The largest erosion bowl that zips shut from its rim

Two wafers are joined face to face by hybrid bonding. Their surfaces are flat and bonded everywhere except in one circular region, where erosion during polishing has left a shallow bowl. Closing the bowl releases adhesion energy, but it also stores elastic energy, because the wafers must deform to meet. We shall find the greatest depth for which the bond front runs from the rim to the centre with no outside help. Wherever you meet the word "Predict", stop and try an answer before reading on.

1. Premises and conventions

P1, geometry. Let r be the distance from the axis of the bowl. With both wafers unstressed, the gap between them is

h(r) = e√(1 − r²/R²) for r < R, and h(r) = 0 for r ≥ R.   (1)

R is the radius of the bowl and e is the gap at its centre. If both wafers carry coaxial bowls of this shape and radius, e is the sum of their depths. We write s = e/R, so that h = s√(R² − r²) inside the bowl. We take s ≪ 1 and apply all boundary conditions on the flat plane of the interface.

P2, elasticity. Each wafer is a homogeneous, isotropic, linearly elastic half-space, which is the meaning of "thick" here. The Young's moduli are E₁ and E₂, and the Poisson ratios are ν₁ and ν₂. Copper pads and dielectric are not resolved separately.

P3, interface. The interface carries normal stress and no shear stress.

P4, adhesion. Bringing a unit area into contact releases the work of adhesion W, a constant that stands for the average over pads and dielectric. No force acts across an open gap, and the gap holds no gas.

P5, loading. No external load acts, and the temperature is uniform and constant.

P6, motion. The open region is a disc of radius a centred on the axis, and its edge is the bond front. At the start a = R. The front moves slowly in the direction in which the total energy falls, and the energy released is dissipated. The front does not move in a direction in which the total energy rises.

The normal stress σ(r) at the interface is positive in tension, when it pulls each surface toward the other. The closing displacement w(r) is the sum of the displacements of the two surfaces, each counted positive toward the opposite wafer, and it vanishes far from the bowl. The gap that remains is

g(r) = h(r) − w(r).   (2)

Predict. For wafers of modulus E, how should the limiting depth scale with W, R and E?

Closing the bowl produces strains of order e/R in a volume of order R³, so the elastic energy is of order Ee²R. The adhesion energy is of order WR². The two are comparable when e is of order √(WR/E). To find the numerical factor, we need the energy at each position of the front.

2. How the surfaces respond to stress

Begin with one half-space of constants E and ν. Let x run along its surface and z into its depth, and load the surface with the normal stress S cos kx, where k > 0. Nothing depends on the third coordinate, so the deformation is one of plane strain. Consider the stresses

σzz = S(1 + kz) exp(−kz) cos kx,
σxx = S(1 − kz) exp(−kz) cos kx,
σxz = S kz exp(−kz) sin kx.

Differentiation shows that they obey both equilibrium equations, ∂σxx/∂x + ∂σxz/∂z = 0 and ∂σxz/∂x + ∂σzz/∂z = 0. The sum σxx + σzz = 2S exp(−kz) cos kx obeys Laplace's equation, which is the compatibility condition in plane strain without body forces. At z = 0 the normal stress is the applied one and the shear stress is zero, and all three stresses die away with depth. They therefore solve the problem.

Hooke's law in plane strain gives the stretch along z as

εzz = [(1 − ν²)σzz − ν(1 + ν)σxx]/E.

The outward displacement of the surface, relative to the deep interior, is the integral of εzz over all depths.

Predict. At fixed S, does a long wave or a short wave move the surface farther?

The long wave does, because its strain reaches a depth of order 1/k. The integral of (1 + kz) exp(−kz) from 0 to ∞ is 2/k, and that of (1 − kz) exp(−kz) is zero. The surface therefore moves outward by 2(1 − ν²)S cos kx/(Ek).

By action and reaction the same normal stress acts on both wafers, and their displacements add. Define the contact modulus E* by

1/E* = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.   (3)

For a wave of wave number k, stress and closing displacement are then related by

σ = (E*k/2) w.   (4)

The Bessel function J₀(kr) is the average of such cosine waves over all directions in the plane:

J₀(kr) = (2/π) ∫ cos(kr sin θ) dθ, with θ from 0 to π/2.   (5)

The wafers are isotropic and linear, so (4) holds for J₀(kr) too. By the Hankel transform theorem, an axisymmetric displacement is a superposition of these functions, w(r) = ∫ H(k) J₀(kr) k dk, with amplitude H(k) = ∫ w(r) J₀(kr) r dr. Both integrals run from 0 to ∞, as do all integrals over k below. Applying (4) to each component gives

σ(r) = (E*/2) ∫ H(k) J₀(kr) k² dk.   (6)

3. The stress that closes an elliptical gap

We shall need displacements of the shape (1) with different radii. For any radius b, define

w(r; b) = s√(b² − r²) for r < b, and w(r; b) = 0 for r ≥ b.   (7)

All members of this family share the same ratio s of depth to radius, and h(r) = w(r; R).

Predict. Where inside the circle r < b is the greatest tension needed to produce this displacement: at the centre, near the edge, or nowhere in particular?

First find H(k). By (5), it equals 1/(2π) times the integral of w cos kx over the plane, with Cartesian coordinates x and y. At fixed x, the integral of √(b² − x² − y²) over y is the area of a half-disc, (π/2)(b² − x²). What remains is an integral over x from −b to b, done by two integrations by parts:

H(k) = (s/4) ∫ (b² − x²) cos kx dx = s(sin kb − kb cos kb)/k³.

Insert this in (6) and call the resulting stress σ(r; b):

σ(r; b) = (E*s/2) ∫ [sin(kb)/k − b cos kb] J₀(kr) dk
= (E*s/2) (I − b ∂I/∂b),   (8)

where I = ∫ sin(kb) J₀(kr) dk/k and r ≠ b.

To evaluate I, substitute (5) and do the integral over k first. Dirichlet's integral ∫ sin(kb) cos(kc) dk/k equals π/2 for 0 ≤ c < b and zero for c > b. Here c = r sin θ, and the factor π/2 cancels the 2/π of (5). Thus I is the length of the range of θ in which r sin θ < b. For r < b this is the whole range, so I = π/2 and ∂I/∂b = 0. For r > b we get I = arcsin(b/r) and ∂I/∂b = 1/√(r² − b²).

Introduce the stress σ₀ and the function φ by

σ₀ = πE*s/4 = πE*e/(4R),   (9)

φ(ξ) = ξ/√(1 − ξ²) − arcsin ξ, for 0 ≤ ξ < 1.

Equation (8) becomes

σ(r; b) = σ₀ for r < b,
σ(r; b) = −(2σ₀/π) φ(b/r) for r > b.   (10)

The answer to the prediction is "nowhere in particular": the tension inside the circle is uniform. Moreover, σ₀ depends on s and not on b, so each member of the family (7) needs the same tension.

Since φ(0) = 0 and dφ/dξ = ξ²/(1 − ξ²)^(3/2), the function φ is positive and increasing for ξ > 0. The stress outside the circle is therefore compressive.

Predict. What must the total compressive force be, if (10) is to agree with P5?

It must cancel the tensile force πb²σ₀. To check this, put u = r/b. The force outside the circle is −4σ₀b² times the integral of u φ(1/u) from 1 to ∞. An antiderivative is ½√(u² − 1) − ½u² arcsin(1/u), which equals −π/4 at u = 1 and tends to zero at infinity. The outside force is −πb²σ₀, and the net force vanishes as required.

4. The partly closed bowl

Let the front stand at a radius a < R. Two conditions must hold. For r > a the surfaces touch, so w = h. For r < a they are free, so σ = 0.

Predict. Can you meet both conditions by combining two members of the family (7)?

Take the difference of the members with radii R and a:

w(r) = w(r; R) − w(r; a),
σ(r) = σ(r; R) − σ(r; a).   (11)

For r > a the second displacement vanishes, leaving w = h. For r < a both stresses equal σ₀, and they cancel. Both conditions are met, and by the uniqueness theorem of linear elasticity for fields of finite energy, (11) is the solution.

By (2), the gap that remains is

g(r) = s√(a² − r²) for r < a.   (12)

It is positive throughout the open disc, so the surfaces do not touch ahead of the front. As the void shrinks it keeps its shape, with central height sa and radius a.

Equations (10) and (11) also show how the load is carried. In the newly bonded ring a < r < R the stress is tensile:

σ = σ₀ + (2σ₀/π) φ(a/r).   (13)

Beyond the rim it is (2σ₀/π)[φ(a/r) − φ(R/r)], which is negative because φ is increasing. The ring pulls the wafers together, and the flat region around the bowl supports that pull in compression.

5. The energy at each position of the front

By Clapeyron's theorem, a linearly elastic body loaded from an unstressed state stores half the product of load and displacement. For both wafers together,

U(a) = ½ ∫ σw dA,

where the integral covers the whole interface. Write [b, c] for the integral of σ(r; b) w(r; c) over the interface. Inserting (11) gives four terms:

U = ½ ([R, R] − [R, a] − [a, R] + [a, a]).

Three of them are simple, because in each the displacement vanishes outside a disc on which the stress is the constant σ₀. Such a term equals σ₀ times the volume under the displacement, which is half an ellipsoid:

V(b) = ∫ w(r; b) dA = (2π/3) s b³.

Hence [R, R] = σ₀V(R), and [R, a] = [a, a] = σ₀V(a).

Predict. The term [a, R] contains the stress outside the circle r = a, which diverges at the circle. Can you find it without integrating?

Betti's reciprocal theorem for linear elastic bodies states that the work of one load through the displacement of a second equals the work of the second through the displacement of the first. So [a, R] = [R, a] = σ₀V(a). The four terms add up to U = ½σ₀[V(R) − V(a)]. With (9) and s = e/R this is

U(a) = U₀(1 − a³/R³), where U₀ = π²E*e²R/12.   (14)

U vanishes for the open bowl, a = R, and reaches U₀ for the closed bowl, a = 0.

The area bonded since the start is π(R² − a²). By P4, the total energy measured from the starting state is

F(a) = U₀(1 − a³/R³) − πW(R² − a²).   (15)

6. The condition for zipping

Let the front advance inward by a small distance δ. It bonds the area 2πaδ and raises the elastic energy by −(dU/da)δ. The elastic cost per unit of newly bonded area is therefore

G(a) = −(dU/da)/(2πa).

From (14), dU/da = −π²E*e²a²/(4R²), so that

G(a) = πE*e²a/(8R²).   (16)

At a = R the derivative is taken from inside the bowl. Differentiating (15) gives

dF/da = 2πa[W − G(a)].   (17)

The front moves inward, toward smaller a, when dF/da is positive, that is, when W > G(a).

As a check, G can be found from the stress near the front. Just outside r = a, (13) approaches K/√(2π(r − a)), with the stress intensity factor K = 2σ₀√(a/π). Irwin's relation for a front loaded in pure tension between linear elastic bodies is G = K²/(2E*). It gives G = 2σ₀²a/(πE*), and inserting (9) returns (16).

Predict. The gap is deepest at the centre. Is the hardest part of the closing at the rim, halfway in, or at the centre?

It is at the rim. By (16), G is proportional to a, so it is greatest at the start and falls to zero as the void vanishes. Equation (12) shows why the centre is easy: by the time the front arrives there, the bonded ring has already drawn the surfaces almost together.

It follows that a front able to start is able to finish. If W > G(R), then W > G(a) at all smaller radii, and F falls along the whole path to a = 0. If W < G(R), the first inward step raises F, and by P6 it is not taken. Nor does the front move outward, since that would cost adhesion energy while the unstressed wafers have no elastic energy to release.

The condition for zipping is thus W > G(R) = πE*e²/(8R). Solved for the depth, it is the result we sought. Under P1 to P6, the bowl closes inward from its rim if

e < e₁, where e₁ = √[8WR/(πE*)],   (18)

and it stays open if e > e₁. The depth e₁ is the marginal case between the two.

Predict. Does a wider bowl close more easily or less easily?

That depends on what is held fixed. At fixed depth e, (18) requires R > πE*e²/(8W), so widening helps. At fixed ratio s = e/R it requires R < 8W/(πE*s²), so among bowls of the same shape the small ones close. In either case, doubling the permitted depth at a given radius takes four times the work of adhesion.

7. Why the total energy balance gives a different factor

Suppose we merely compare the closed bowl with the open one. The closed bowl has the lower energy if F(0) < 0, that is, if U₀ < πWR². By (14) this means

e < e₂, where e₂ = √[12WR/(πE*)].   (19)

Predict. Why does 12 appear here in place of 8?

The comparison of end states sets W against the average of G over the whole disc, which is U₀/(πR²). The moving front must instead overcome the greatest value of G. Since G is proportional to a, and the area average of the radius over a disc is 2R/3, the average of G is two thirds of G(R). The limit on e² is therefore larger by 3/2, which turns 8 into 12. The ratio of the two depths is e₂/e₁ = √(3/2) = 1.225.

To see what happens between them, put ρ = a/R and λ = (e/e₁)² = G(R)/W. Then U₀ = (2λ/3)πWR², and (15) becomes

F/(πWR²) = (2λ/3)(1 − ρ³) − (1 − ρ²).   (20)

The derivative of the right side with respect to ρ is 2ρ(1 − λρ). It is positive for 0 < ρ < 1/λ and negative for ρ > 1/λ. For λ > 1 the energy thus has a maximum inside the bowl, at the radius

aₘ = R/λ.   (21)

Putting ρ = 1/λ in (20) gives 2λ/3 − 1 + 1/(3λ²). After factorising, the height of this barrier above the starting state, along the path of circular fronts, is

ΔF = πWR² (λ − 1)²(2λ + 1)/(3λ²).   (22)

There are three cases.

For e < e₁, or λ < 1, there is no barrier, and the bowl zips shut.

For e₁ < e < e₂, or 1 < λ < 3/2, the closed state has the lower energy, but the barrier separates it from the starting state. The bowl stays open in a metastable state. If the front were brought inside aₘ and then released, it would run to the centre by itself.

For e > e₂, or λ > 3/2, the bowl stays open, and the open state also has the lower energy. A bowl that had been forced shut would nevertheless stay shut, because F rises as a grows from zero.

8. Numerical illustration

Take an erosion region of radius R = 10 μm between two wafers with plasma-activated oxide surfaces. We treat them as a model pair of identical homogeneous solids, with an assumed Young's modulus of 100 GPa, an assumed Poisson ratio of 0.25 and an assumed work of adhesion of 0.2 J/m². The values that follow belong to this model.

Equation (3) gives E* = E/[2(1 − ν²)] = 53.3 GPa. The adhesion energy available from the whole bowl is πWR² = 6.28 × 10⁻¹¹ J. Equations (18) and (19) give

e₁ = 9.77 nm and e₂ = 12.0 nm.

Predict. Which of three bowls, with central gaps of 8 nm, 11 nm and 13 nm, will close?

The deepest of them has s = 0.0013, so all three meet the requirement s ≪ 1 of P1.

For e = 8 nm, the cost at the rim is G(R) = 0.134 J/m², which is less than W, and λ = 0.670. This bowl zips shut. By (9), the closed region is left under a uniform tension of 33.5 MPa.

For e = 13 nm, G(R) = 0.354 J/m² and λ = 1.77. This bowl stays open, and closing it would raise the total energy by 1.13 × 10⁻¹¹ J.

For e = 11 nm, closing would lower the total energy by 9.76 × 10⁻¹² J, so the comparison of end states would let it pass. But G(R) = 0.253 J/m² exceeds W, and λ = 1.27. By (21) and (22), a barrier of 3.29 × 10⁻¹² J stands at aₘ = 7.89 μm, and the front stays at the rim. To start it moving, the work of adhesion would have to exceed 0.253 J/m².

What does the front meet on its way from the rim to the centre? The plot shows the total energy (20) against the front radius a for the three bowls, with R = 10 μm and W = 0.2 J/m², so that closing runs from right to left. For 8 nm the path is downhill all the way, for 11 nm it ends below its start but must first climb the barrier at aₘ = 7.89 μm, and for 13 nm it climbs a higher barrier and ends above its start.

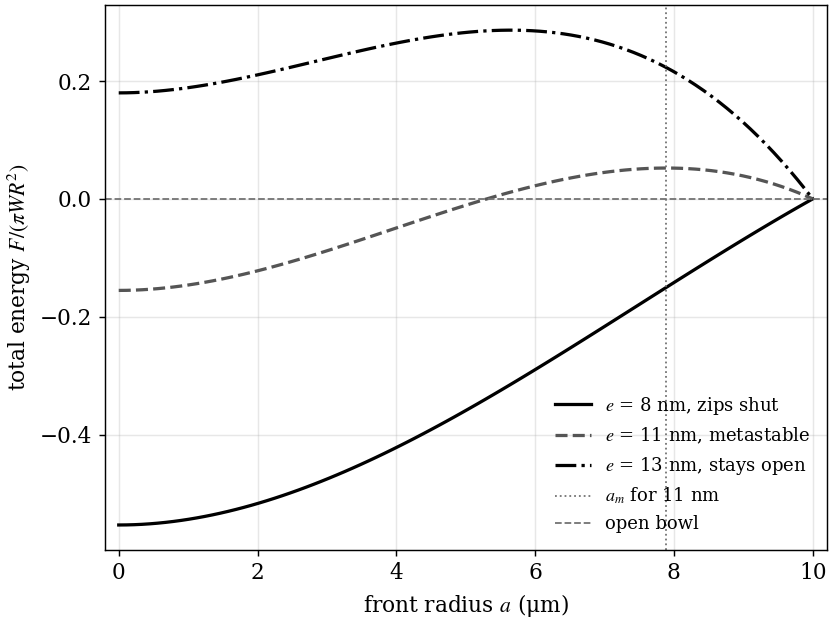

In this model, the limiting depth for zipping at a radius of 10 μm is therefore 9.77 nm for one bowl facing a flat wafer, or 4.89 nm on each wafer for two equal bowls facing each other.